\section{Optimal sense-transistor width under self-loading}

A wider sense transistor has a smaller random offset, but its capacitance also dilutes the cell signal. Two parallel fingers, each with two possible offset values, are enough to show where the two effects balance.

\subsection{Signal on the bitline}

A floating bitline of capacitance $C_b$ is precharged to $V_p$. The cell capacitor $C_s$ holds the voltage $V_p+V_s$ with $V_s>0$. A second, identical bitline stays at $V_p$ as reference. Each bitline carries one sense transistor of gate width $W$ and gate length $L$, which adds the capacitance $cW$. All capacitors are linear, their far plates stay at fixed potential until sensing starts, and no charge leaks away.

When the cell is connected, the bitline rises by $v$. The charge that leaves the cell equals the charge that the bitline and the transistor gain:
\begin{equation}
C_s\,(V_s-v)=(C_b+cW)\,v .
\end{equation}
With the signal charge $q=C_sV_s$ and the fixed capacitance $C_0=C_b+C_s$ this gives
\begin{equation}
v=\frac{q}{C_0+cW}.
\label{eq:signal}
\end{equation}
The cell capacitance belongs to $C_0$, because after charge sharing the cell sits at the same voltage as the bitline.

\subsection{Offset from two-state fingers}

Build each sense transistor from $N$ equal fingers of width $w$, so that $W=Nw$. Finger $k$ on the signal side and finger $k$ on the reference side form a pair with threshold difference $\delta_k$. Let every pair have the same transconductance $g$ and respond linearly. The total current difference is then
\begin{equation}
\sum_{k=1}^{N} g\,(v-\delta_k)=Ng\left(v-\frac1N\sum_{k=1}^{N}\delta_k\right).
\end{equation}
It changes sign where $v$ equals the mean of the $\delta_k$, so this mean is the offset of the amplifier.

In the smallest random model each $\delta_k$ is $+s$ or $-s$ with equal probability, independently of the others. Two fingers have four equally likely states, with offsets $+s$, $0$, $0$ and $-s$. The mean offset is zero and the variance is
\begin{equation}
\sigma_2^2=\frac{s^2+0+0+s^2}{4}=\frac{s^2}{2}.
\end{equation}
For $N$ fingers the cross terms $\delta_j\delta_k$ with $j\neq k$ average to zero. What remains is $N$ terms $s^2$ divided by $N^2$:
\begin{equation}
\sigma_N=\frac{s}{\sqrt N}.
\label{eq:sigma}
\end{equation}
Here $\sigma$ is the standard deviation of the offset. Setting $s=A/\sqrt{wL}$ for a single finger pair turns (\ref{eq:sigma}) into $\sigma=A/\sqrt{WL}$ with $W=Nw$. The coefficient $A$ therefore refers to the threshold difference of a pair, not to the threshold of a single transistor.

\subsection{The smallest model with an optimum inside}

Let one finger add the capacitance $c_u=cw$. Signal over offset is
\begin{equation}
R_N=\frac{q}{s}\,\frac{\sqrt N}{C_0+Nc_u}.
\label{eq:ratio}
\end{equation}
Choose the finger width so that $C_0=2c_u$. Then
\begin{equation}
R_N=\frac{q}{s\,c_u}\,\frac{\sqrt N}{N+2},
\end{equation}
and the first three finger counts give
\begin{equation}
R_1=\frac13\,\frac{q}{s\,c_u},\qquad
R_2=\frac{\sqrt2}{4}\,\frac{q}{s\,c_u},\qquad
R_3=\frac{\sqrt3}{5}\,\frac{q}{s\,c_u}.
\end{equation}
To compare all finger counts at once, complete the square in the inverse square of the ratio:
\begin{equation}
\frac{(N+2)^2}{N}=8+\frac{(N-2)^2}{N}.
\end{equation}
The last term is zero at $N=2$ and positive for every other $N$. Two fingers are therefore the best choice, and at $N=2$ the transistor capacitance $2c_u$ equals $C_0$.

\subsection{Numbers for a short bitline}

Take a model embedded-DRAM column with $C_b=$ 20~fF. The remaining parameters are assumed:
\begin{itemize}
\item cell capacitance $C_s=$ 10~fF and cell voltage above precharge $V_s=$ 0.4~V;
\item transistor capacitance per width $c=$ 1.5~fF/$\mu$m and gate length $L=$ 0.1~$\mu$m;
\item offset coefficient of the pair $A=$ 3~mV\,$\mu$m.
\end{itemize}
They give $C_0=$ 30~fF and $q=$ 4~fC. The condition $C_0=2c_u$ sets the finger width to $w=$ 10~$\mu$m and the finger capacitance to $c_u=$ 15~fF. One finger pair has $s=$ 3~mV.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $W$ ($\mu$m) & $v$ (mV) & $\sigma_N$ (mV) & $R_N$ \\
\hline
1 & 10 & 88.9 & 3 & 29.6 \\
2 & 20 & 66.7 & 2.12 & 31.4 \\
3 & 30 & 53.3 & 1.73 & 30.8 \\
\hline
\end{tabular}
\end{center}

From one finger to two, the offset falls by a larger factor than the signal. From two to three, the signal falls by the larger factor.

\subsection{Comparison with the general statement}

For a continuous width, (\ref{eq:signal}) and $\sigma=A/\sqrt{WL}$ give
\begin{equation}
R(W)=\frac{q\sqrt{L}}{A}\,\frac{\sqrt{W}}{C_0+cW}.
\end{equation}
The same completion of the square reads
\begin{equation}
\frac{1}{R^2}=\frac{A^2}{q^2L}\left[4cC_0+\frac{(C_0-cW)^2}{W}\right].
\end{equation}
The bracket is smallest when its second term vanishes. Hence
\begin{equation}
cW_{\mathrm{opt}}=C_0,\qquad
R_{\max}=\frac{q\sqrt L}{2A\sqrt{cC_0}}.
\label{eq:max}
\end{equation}
Now insert the two-finger values $A=s\sqrt{wL}$, $c=c_u/w$ and $C_0=2c_u$:
\begin{equation}
R_{\max}=\frac{q\sqrt L}{2s\sqrt{wL}\,\sqrt{2c_u^2/w}}
=\frac{q}{2\sqrt2\,s\,c_u}=\frac{\sqrt2}{4}\,\frac{q}{s\,c_u}=R_2 .
\end{equation}
The two-finger model thus reproduces both the optimal width and the maximum. In numbers, (\ref{eq:max}) gives $W_{\mathrm{opt}}=$ 20~$\mu$m and $R_{\max}=$ 31.4, the values in the row $N=2$.

The transistor width $W$ is varied on a logarithmic axis in the plot of $R(W)$, with $C_0=$ 30~fF, $q=$ 4~fC, $c=$ 1.5~fF/$\mu$m, $L=$ 0.1~$\mu$m and $A=$ 3~mV\,$\mu$m held fixed. The ratio has a broad maximum at $W_{\mathrm{opt}}$ and falls off towards narrower and wider transistors. The points for one, two and three fingers lie on the curve, with $N=2$ at its top.

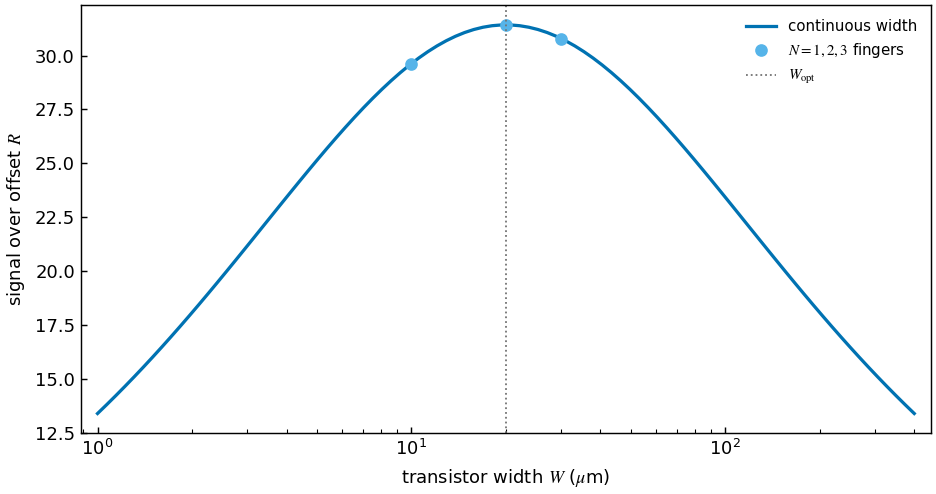

\subsection{Using the result}

\paragraph{When to add a finger.} Write $r=C_0/c_u$. By (\ref{eq:ratio}), $1/R_N^2$ is proportional to $(r+N)^2/N$, and
\begin{equation}
\frac{(r+N)^2}{N}-\frac{(r+N+1)^2}{N+1}=\frac{r^2}{N(N+1)}-1 .
\end{equation}
One more finger raises the ratio as long as $N(N+1)<r^2$. For integer $r$ the best count is $N=r$, since $(r-1)r<r^2<r(r+1)$. The case $r=1$ has its optimum at $N=1$, with no narrower neighbour. Thus $r=2$ is the smallest integer case with a worse choice on each side.

\paragraph{What a narrower transistor costs.} With $x=cW/C_0$,
\begin{equation}
\frac{R}{R_{\max}}=\frac{2\sqrt x}{1+x}.
\label{eq:loss}
\end{equation}
A quarter of the optimal width, $x=1/4$, keeps $4/5$ of the maximum. In the model column that is a width of 5~$\mu$m and a ratio of 25.1.

\paragraph{Leaving out the cell.} Matching $cW$ to $C_b$ instead of $C_0$ gives $x=C_b/C_0$ and a width of 13.3~$\mu$m. By (\ref{eq:loss}) the ratio is then 98.0 per cent of the maximum.

\paragraph{Signal at the optimum.} Since $cW_{\mathrm{opt}}=C_0$, the signal is $q/(2C_0)$, half the value $q/C_0$ that the cell would give without the transistor load. A design that maximizes signal over offset therefore gives up half of the unloaded signal voltage.